# Appendix: Self-limited oxynitride growth in NO by site blocking

A thermal oxide of initial thickness $x_0$ on silicon is annealed in NO from time $t=0$. The film thickness is $x_0+x(t)$, so $x$ is the added thickness and $x(0)=0$. Thickness means film volume per unit area. The derivation obtains $x(t)$ from a count of reaction sites at the interface between silicon and film, and bounds the effect of diffusion through the film.

## Premises

1. Temperature and gas composition are constant. The dissolved NO concentration just inside the outer surface of the film has the fixed value $C_0$.
2. NO crosses the film by steady diffusion with constant diffusivity $D$ and is not consumed on the way. Storage of NO in the film and the motion of the interface are left out of the diffusion balance.
3. The interface has $N_s$ reaction sites per unit area. A fraction $\theta$ of them is blocked, with $\theta(0)=0$. The number of molecules consumed per unit area and time is
$$F=k_s\,(1-\theta)\,C_i ,$$
where $C_i$ is the NO concentration at the interface and $k_s$ is a constant with the dimension of velocity.
4. Each consumed molecule adds a constant mean volume $\Omega$ to the film and blocks a constant mean number $b$ of sites. Blocked sites stay blocked, and the blocked fraction is carried along with the moving interface.

## From site counting to the blocking law

Premise 4 gives two rates driven by the same flux:
$$\frac{dx}{dt}=\Omega F,\qquad \frac{d\theta}{dt}=\frac{bF}{N_s}.$$

Multiplying the first by $b/(\Omega N_s)$ reproduces the second. Hence $\theta-bx/(\Omega N_s)$ is constant in time. It vanishes at $t=0$, and therefore
$$\theta=\frac{x}{x_s},\qquad x_s=\frac{\Omega N_s}{b}. \tag{A1}$$

The length $x_s$ is the added thickness at which every site is blocked.

## Growth rate with diffusion included

Steady diffusion without loss makes the concentration profile linear across the film, so
$$F=\frac{D\,(C_0-C_i)}{x_0+x}.$$

Equating this to the reaction flux of premise 3 and solving for $C_i$ gives
$$C_i=\frac{C_0}{1+(1-\theta)(x_0+x)/\ell},\qquad \ell=\frac{D}{k_s}.$$

Substitution into $dx/dt=\Omega k_s(1-\theta)C_i$, together with (A1), yields
$$\frac{dx}{dt}=\frac{k\,(1-x/x_s)}{1+(1-x/x_s)(x_0+x)/\ell},\qquad k=\Omega k_sC_0. \tag{A2}$$

Fast transport means the limit $\ell\to\infty$ at fixed $k$, $x_s$ and $x_0$. The denominator then tends to 1 and $C_i$ tends to $C_0$, which leaves
$$\frac{dx}{dt}=k\left(1-\frac{x}{x_s}\right). \tag{A3}$$

## Solution for fast transport

Equation (A3) is linear. Moving the term in $x$ to the left and multiplying by $e^{kt/x_s}$ gives
$$e^{kt/x_s}\left(\frac{dx}{dt}+\frac{k}{x_s}x\right)=\frac{d}{dt}\left(x\,e^{kt/x_s}\right)=k\,e^{kt/x_s}.$$

Integration from 0 to $t$ with $x(0)=0$ gives
$$x\,e^{kt/x_s}=k\int_0^t e^{kt'/x_s}\,dt'=x_s\left(e^{kt/x_s}-1\right).$$

Division by the exponential produces the growth law
$$\boxed{x(t)=x_s\left[1-e^{-kt/x_s}\right]} \tag{A4}$$

Its derivative is
$$\frac{dx}{dt}=k\,e^{-kt/x_s},$$
which equals $k(1-x/x_s)$, as (A3) requires. At $t=0$ the rate is $k$. As $t\to\infty$ the rate tends to zero and $x$ tends to $x_s$. At every finite time $x<x_s$, so the blocked fraction stays below 1.

## Effect of finite diffusivity

For finite $\ell$ and $x<x_s$, separating the variables in (A2) gives
$$\left[\frac{1}{1-x/x_s}+\frac{x_0+x}{\ell}\right]dx=k\,dt.$$

Integration from zero added thickness gives
$$-x_s\ln\left(1-\frac{x}{x_s}\right)+\frac{x_0x+x^2/2}{\ell}=kt. \tag{A5}$$

The left side rises continuously from 0 to infinity as $x$ goes from 0 to $x_s$. Equation (A5) therefore fixes one thickness $x_\ell(t)$ for each $t\ge0$, and this thickness also tends to $x_s$ at long times.

The first term of (A5), divided by $k$, is the time that the fast-transport law needs to reach the same thickness. Diffusion thus delays the arrival at a thickness $x$ by
$$\Delta t(x)=\frac{x_0x+x^2/2}{k\ell}. \tag{A6}$$

In terms of (A4), $x_\ell(t)=x(t-\Delta t)$, with $\Delta t$ evaluated at $x_\ell(t)$. The slope of (A4) lies between 0 and $k$, and $x_\ell<x_s$. Consequently
$$0\le x(t)-x_\ell(t)\le k\,\Delta t\le\frac{x_0x_s+x_s^2/2}{\ell}. \tag{A7}$$

The last bound does not contain $t$ and vanishes as $\ell\to\infty$. The solution of (A2) therefore converges to (A4) uniformly over all annealing times.

## Consequences

**Time scale.** The relaxation time is
$$\tau=\frac{x_s}{k}=\frac{N_s}{b\,k_sC_0}.$$
At fixed $N_s$, $b$, $k_s$ and $\Omega$, doubling $C_0$ doubles the initial rate and halves $\tau$, while $x_s$ is unchanged.

**Short times.** Expansion of (A4) gives
$$x=kt-\frac{k^2t^2}{2x_s}+O(t^3).$$
The linear term is growth with all sites free, and the quadratic term is the first reduction by blocking.

**Time to a chosen fraction.** Setting $x=qx_s$ with $0<q<1$ in (A4) gives
$$t_q=\tau\ln\frac{1}{1-q}.$$

**Parameters from two thicknesses.** Let $x_1$ and $x_2$ be the added thicknesses at times $t_1$ and $2t_1$. Equation (A4) gives $x_2/x_1=1+e^{-kt_1/x_s}$. Solving for the exponential and inserting it into the expression for $x_1$ yields
$$x_s=\frac{x_1^2}{2x_1-x_2},\qquad k=\frac{x_s}{t_1}\ln\frac{x_1}{x_2-x_1}.$$
Both expressions require $x_1<x_2<2x_1$, which (A4) satisfies for $t_1>0$.

## Numerical illustration: NO annealing of a thin thermal oxide

Consider a model oxide with $x_0=$ 2 nm, annealed in NO for 600 s. The assumed parameters are an initial rate $k=$ 0.002 nm/s, a limiting added thickness $x_s=$ 0.8 nm and a transport length $\ell=$ 100 nm. The results below belong to this model.

The relaxation time is $\tau=x_s/k=$ 400 s, so the exponent at the end of the anneal is $t/\tau=$ 1.50. Equation (A4) gives
$$x=x_s\left(1-e^{-t/\tau}\right)=0.621\ \text{nm}.$$

The total film thickness is 2.62 nm. The blocked fraction is $\theta=$ 0.777, and the growth rate has fallen from $k$ to 4.46 × 10⁻⁴ nm/s. Growth at the constant initial rate would have added 1.20 nm in the same time. A fraction $q=$ 0.95 of the limiting added thickness is reached after 1200 s.

Solving (A5) for the same annealing time gives $x_\ell=$ 0.618 nm. Finite diffusivity thus lowers the added thickness by 0.0032 nm, which is within the bound of 0.0192 nm set by (A7). With the assumed parameters, the NO anneal turns the 2 nm oxide into a film of 2.62 nm when diffusion is included.

Annealing time $t$ is varied in the plot of added thickness, with $x_0=$ 2 nm, $k=$ 0.002 nm/s and $x_s=$ 0.8 nm held fixed. The fast-transport law (A4) is compared with solutions of (A5) for transport lengths of 10 nm and 2 nm, both shorter than in the example so that the effect of diffusion is visible. A shorter $\ell$ delays the growth, but all curves approach the same limit $x_s$.

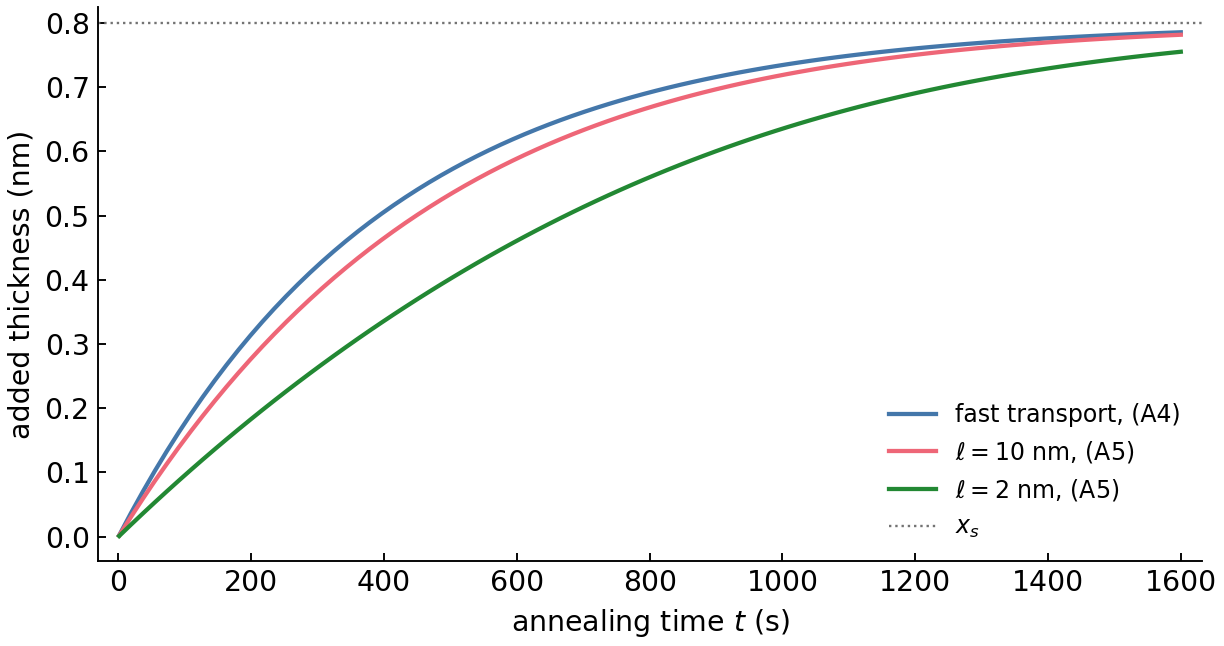

